# Natural orbitals and occupations of a spin-projected determinant

**At "project the unrestricted determinant".** Let $\Phi$ be a normalised unrestricted Hartree–Fock (UHF) determinant with $n$ electrons of each spin, so that $S_z\Phi=0$. Spin is measured in units of $\hbar$. Split $\Phi$ into components of total spin $S$:

$$\Phi=\sum_S\Phi_S,\qquad w_S=\langle\Phi_S|\Phi_S\rangle .$$

For $w_S>0$ the projected state is $\Phi_S/\sqrt{w_S}$. The orbitals are held fixed during projection.

In an orthonormal spatial basis the spin-summed density matrix of a normalised state is $\gamma_{pq}=\langle E_{qp}\rangle$, with $E_{pq}=\sum_\sigma c^\dagger_{p\sigma}c_{q\sigma}$. Its eigenvectors are the charge natural orbitals and its eigenvalues are their occupations. Each $E_{pq}$ commutes with all components of the total spin; such operators are called spin-free.

**At "the orbitals can be paired".** A unitary mixing of the occupied orbitals of one spin multiplies $\Phi$ by a phase. Choose the two mixings from the singular value decomposition of the overlap matrix between the occupied up-spin and down-spin spatial orbitals. The new orbitals $a_k$ (up) and $b_k$ (down) obey

$$\langle a_k|b_l\rangle=d_k\delta_{kl},\qquad 0\le d_k\le1 .$$

The combinations

$$u_k=\frac{a_k+b_k}{\sqrt{2(1+d_k)}},\qquad v_k=\frac{a_k-b_k}{\sqrt{2(1-d_k)}}$$

are then orthonormal, both within a pair and between pairs. With $d_k=\cos2\theta_k$ and $0\le\theta_k\le\pi/4$,

$$a_k=\cos\theta_k\,u_k+\sin\theta_k\,v_k,\qquad b_k=\cos\theta_k\,u_k-\sin\theta_k\,v_k. \tag{1}$$

If $d_k=1$, the pair is a closed shell and $v_k$ is omitted. The density operator of $\Phi$ is the sum of the projectors on all $a_k$ and $b_k$, in which the cross terms cancel:

$$\gamma=\sum_k\Big[(1+d_k)|u_k\rangle\langle u_k|+(1-d_k)|v_k\rangle\langle v_k|\Big].$$

Thus $u_k$ and $v_k$ are the UHF charge natural orbitals, with occupations $1\pm d_k$.

**At "the determinant is a product of pairs".** Up to a phase, $\Phi=\prod_k a^\dagger_{k\uparrow}b^\dagger_{k\downarrow}|0\rangle$. The two-electron factors commute and occupy mutually orthogonal orbital spaces, so matrix elements of operators that act pair by pair factorise. Inserting (1) and dropping the index $k$ splits one factor $\phi$ into a singlet and a triplet, $\phi=\phi_{\rm s}+\phi_{\rm t}$:

$$\phi_{\rm s}=\big(\cos^2\theta\,u^\dagger_\uparrow u^\dagger_\downarrow-\sin^2\theta\,v^\dagger_\uparrow v^\dagger_\downarrow\big)|0\rangle,$$

$$\phi_{\rm t}=-\sin\theta\cos\theta\,\big(u^\dagger_\uparrow v^\dagger_\downarrow+u^\dagger_\downarrow v^\dagger_\uparrow\big)|0\rangle .$$

Their squared norms are $\cos^4\theta+\sin^4\theta=(1+d^2)/2$ and $2\sin^2\theta\cos^2\theta=(1-d^2)/2$. The singlet consists of doubly occupied orbitals, while the triplet has one electron in $u$ and one in $v$.

**At "one rotation angle suffices".** Let $R=e^{-i\beta S_y}$. It turns $\Phi_S$ into a combination of the members of its multiplet, and the coefficient of the member with $S_z=0$ is the Legendre polynomial $P_S(\cos\beta)$. A spin-free operator $O$ conserves $S$ and $S_z$, so

$$\langle\Phi|OR|\Phi\rangle=\sum_S\langle\Phi_S|O|\Phi_S\rangle\,P_S(\cos\beta). \tag{2}$$

Put $x=\sin^2(\beta/2)$, so that $\cos\beta=1-2x$. The orthogonality relation $\int_0^1P_S(1-2x)P_{S'}(1-2x)\,dx=\delta_{SS'}/(2S+1)$ inverts (2):

$$\langle\Phi_S|O|\Phi_S\rangle=(2S+1)\int_0^1P_S(1-2x)\,\langle\Phi|OR|\Phi\rangle\,dx. \tag{3}$$

**At "the overlap factorises".** The rotation acts on each pair separately. It leaves $\phi_{\rm s}$ unchanged and multiplies the overlap of $\phi_{\rm t}$ with itself by $\cos\beta$. Hence

$$\langle\phi|R|\phi\rangle=\frac{1+d^2}{2}+\frac{1-d^2}{2}\cos\beta=1-(1-d^2)x .$$

Define $\eta_k=1-d_k^2$ and

$$f(x)=\langle\Phi|R|\Phi\rangle=\prod_l(1-\eta_lx),\qquad f_k(x)=\prod_{l\ne k}(1-\eta_lx).$$

With $O=1$, (3) gives $w_S$ as an integral over $f$. The same integral over $f_k$ is denoted $w_S^{(k)}$; it is the weight of spin $S$ in the determinant with pair $k$ deleted.

Differentiating (2) for $O=1$ at $x=0$, with $P_S'(1)=S(S+1)/2$, also gives

$$\Lambda\equiv\sum_k\eta_k=\sum_Sw_S\,S(S+1)=\langle\Phi|\mathbf S^2|\Phi\rangle .$$

**At "the natural orbitals are unchanged".** Complete the $u_k$ and $v_k$ to an orthonormal basis. By (3), it suffices to show that $\langle\Phi|E_{pq}R|\Phi\rangle$ vanishes for $p\ne q$ at every angle. There are three cases.

1. One orbital lies outside all pair spaces. It is empty in both $\Phi$ and $R\Phi$, so the element vanishes. Its diagonal element vanishes for the same reason.
2. The orbitals belong to different pairs. Both $\Phi$ and $R\Phi$ have two electrons in every pair space. The operator $E_{pq}$ leaves three in one space and one in another, which gives a state orthogonal to $\Phi$.
3. The orbitals are $u$ and $v$ of one pair. Acting on the rotated triplet, $E_{uv}$ or $E_{vu}$ would put two triplet-coupled electrons in one spatial orbital, so it gives zero. Acting on $\phi_{\rm s}$, it gives a singlet with one electron in each orbital. That state is orthogonal to $\phi_{\rm s}$ by its occupations and to $\phi_{\rm t}$ by its spin.

The projected density matrix is therefore diagonal in the same orbitals, for every $S$ with $w_S>0$.

**At "the occupations become".** Call the projected occupations of $u_k$ and $v_k$ $\nu_k^+$ and $\nu_k^-$. Their sum is 2, since the pair space holds two electrons. For their difference take $O=E_{uu}-E_{vv}$ in pair $k$. This operator annihilates all three triplet components, so the angle drops out of that pair's factor:

$$\langle\phi|OR|\phi\rangle=\langle\phi_{\rm s}|O|\phi_{\rm s}\rangle=2(\cos^4\theta-\sin^4\theta)=2d .$$

The other pairs supply their overlaps, giving $\langle\Phi|OR|\Phi\rangle=2d_kf_k(x)$. Insert this in (3) and divide by $w_S$ to obtain $\nu_k^+-\nu_k^-=2d_kw_S^{(k)}/w_S$. For the singlet, $P_0=1$, and with the label $S=0$ dropped,

$$\boxed{\;\nu_k^\pm=1\pm d_k\frac{w^{(k)}}{w},\qquad w=\int_0^1f\,dx,\qquad w^{(k)}=\int_0^1f_k\,dx\;} \tag{4}$$

The singlet weight is positive, because $f>0$ for $0\le x<1$. Equal values of $d_k$ give equal ratios, so orbitals that were degenerate in occupation stay degenerate. Stationarity of the energy was not used: (4) holds for any determinant with $n$ up-spin and $n$ down-spin orbitals.

**At "for a single pair".** The empty product gives $w^{(k)}=1$, while $w=(1+d^2)/2$. Therefore

$$\nu^\pm=1\pm\frac{2d}{1+d^2}=\frac{(1\pm d)^2}{1+d^2}.$$

Normalising $\phi_{\rm s}$ directly gives the same result, $\nu^+=2\cos^4\theta/(\cos^4\theta+\sin^4\theta)$.

**At "the occupations stay between 0 and 2".** Write $r_k=w^{(k)}/w$. Since $f=(1-\eta_kx)f_k$,

$$r_k=\frac{1}{1-\eta_k\bar x_k},\qquad \bar x_k=\frac{\int_0^1xf_k\,dx}{\int_0^1f_k\,dx}. \tag{5}$$

The weight $f_k$ is non-negative and non-increasing on the interval, so $0<\bar x_k\le1/2$. It follows that

$$d_k\le d_kr_k\le\frac{2d_k}{1+d_k^2}\le1 .$$

Singlet projection thus moves charge from $v_k$ to $u_k$, by at most the amount found for an isolated pair.

The total transfer is bounded too. From $w^{(k)}-w=\eta_k\int_0^1xf_k\,dx$ and $f'=-\sum_k\eta_kf_k$, integration by parts gives

$$\sum_k\big(w^{(k)}-w\big)=-\int_0^1xf'\,dx=w-\prod_kd_k^2 .$$

Each term on the left is non-negative and $d_k\le1$, so

$$Q\equiv\sum_kd_k(r_k-1)\le1-\frac1w\prod_kd_k^2\le1. \tag{6}$$

At most one electron is transferred in all, whatever the number of pairs.

**At "the ratio tends to one".** The condition needed is on $\Lambda$ rather than on $n$, because adding closed shells ($\eta_l=0$) changes none of the integrals. Let $\Lambda\to\infty$, put $\Lambda_k=\Lambda-\eta_k\ge\Lambda-1$, and substitute $x=y/\Lambda_k$. The inequality $1-z\le e^{-z}$ gives $f_k\le e^{-y}$ over the whole interval. For $y\le\Lambda_k/2$, the inequalities $\ln(1-z)\ge-z-z^2$ (valid for $0\le z\le1/2$) and $\sum_{l\ne k}\eta_l^2\le\Lambda_k$ give

$$f_k\ge e^{-y-y^2/\Lambda_k}.$$

So $f_k\to e^{-y}$ at fixed $y$. By dominated convergence,

$$\Lambda_k\bar x_k\to\frac{\int_0^\infty ye^{-y}\,dy}{\int_0^\infty e^{-y}\,dy}=1 .$$

The same argument applied to $f$ gives $\Lambda w\to1$. With (5), to leading order in $1/\Lambda$,

$$w\simeq\frac1\Lambda,\qquad r_k-1\simeq\frac{\eta_k}{\Lambda},\qquad \nu_k^\pm-(1\pm d_k)\simeq\pm\frac{d_k\eta_k}{\Lambda}. \tag{7}$$

The singlet weight tends to zero, and yet the singlet's occupations tend to those of UHF.

**At "a long hydrogen chain".** Model the chain as a ring of $N=4m+2$ atoms and $N$ electrons, with one orthonormal orbital per atom, nearest-neighbour matrix element $-t$ and on-site repulsion $U$ (the Hubbard model). The assumed parameters are $t=$ 2 eV and $U=$ 10 eV; the numbers below belong to this model.

Seek a UHF solution with site populations $1/2\pm(-1)^j\Delta/U$ and $\Delta>0$, the upper sign referring to up spin. An electron on site $j$ feels $U$ times the opposite-spin population, that is $U/2\mp(-1)^j\Delta$. This potential couples the waves

$$u_k(j)=\frac{e^{2\pi ikj/N}}{\sqrt N},\qquad v_k(j)=(-1)^ju_k(j),\qquad k=-m,\dots,m .$$

Apart from the constant $U/2$, the Fock matrix consists of the blocks

$$\begin{pmatrix}-\varepsilon_k&\mp\Delta\\ \mp\Delta&\varepsilon_k\end{pmatrix},\qquad \varepsilon_k=2t\cos\frac{2\pi k}{N}>0 .$$

Their lower eigenvectors have the form (1), with $d_k=\varepsilon_k/\omega_k$, $\sin2\theta_k=\Delta/\omega_k$ and $\omega_k=\sqrt{\varepsilon_k^2+\Delta^2}$. Summing $|a_k(j)|^2=[1+(-1)^j\sin2\theta_k]/N$ over $k$ reproduces the assumed populations if

$$1=\frac UN\sum_{k=-m}^{m}\frac1{\omega_k}. \tag{8}$$

As $\Delta$ grows from zero, the right side falls monotonically from at least $U/4t$ to zero. Here $U>4t$, so there is one positive root. Since $\omega_k\le\omega_0$, (8) implies $\omega_0\ge U/2$, and hence $d_k\le d_0\le4t/U$. Then $\Lambda\ge(N/2)(1-16t^2/U^2)$ grows without bound with $N$, and (7) applies.

Solving (8) and integrating (4) gives, for the pair $k=0$:

| $N$ | $\Delta$ (eV) | $\Lambda$ | $w$ | $w^{(0)}/w$ | $1+\eta_0/\Lambda$ | UHF $1+d_0$ | singlet $\nu_0^+$ |
|---|---|---|---|---|---|---|---|
| 6 | 4.222 | 2.16 | 0.341 | 1.1889 | 1.2439 | 1.6877 | 1.8176 |
| 18 | 4.237 | 6.54 | 0.137 | 1.0746 | 1.0808 | 1.6865 | 1.7377 |
| 54 | 4.237 | 19.6 | 0.0490 | 1.0263 | 1.0269 | 1.6865 | 1.7045 |
| 162 | 4.237 | 58.9 | 0.0168 | 1.0089 | 1.0090 | 1.6865 | 1.6926 |

For $N=$ 162, an isolated pair with the same $d_0$ would have $\nu^+=$ 1.9332. Within the chain, projection raises the occupation of $u_0$ by 0.00611 and lowers that of $v_0$ by the same amount; the leading term (7) gives 0.00616. Summed over all 81 pairs, the transfer is $Q=$ 0.436 electron, within the bound (6).

The plot below shows the occupation that $u_0$ gains on singlet projection as a function of $N$, for $t=$ 2 eV and $U=$ 10 eV; the points are the rings of the table, and the curves continue (4) and (7) to arbitrary $N$ with $\Delta$ held at 4.237 eV. The full result starts from the isolated-pair value 0.247 at $N=2$ and falls as $1/N$ in long rings. The leading term (7) overestimates the gain in short rings and merges with the full result as $N$ grows.

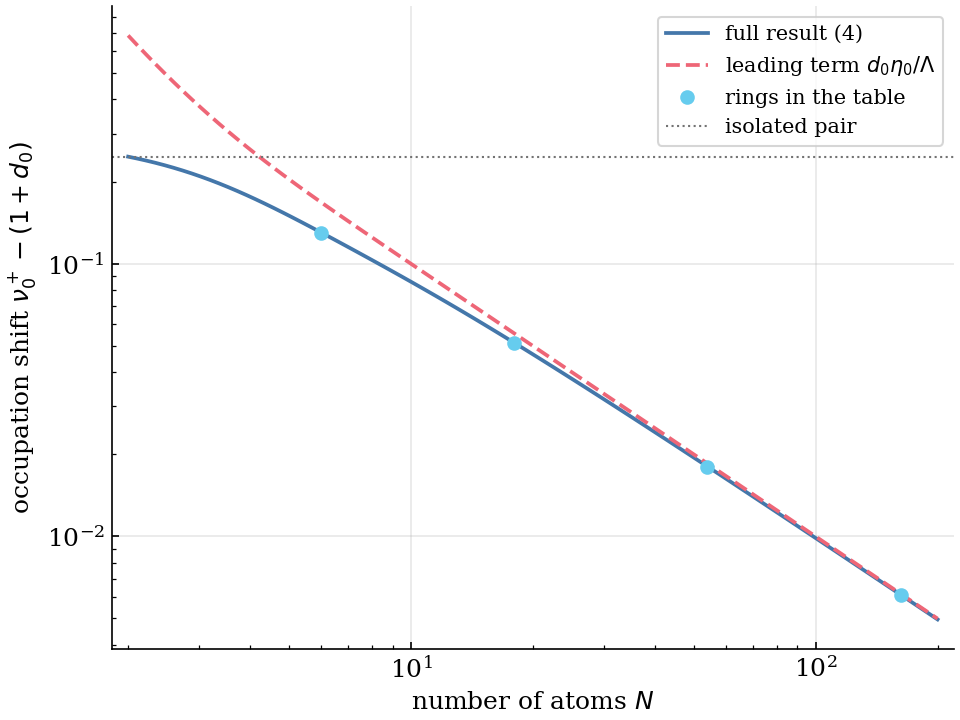

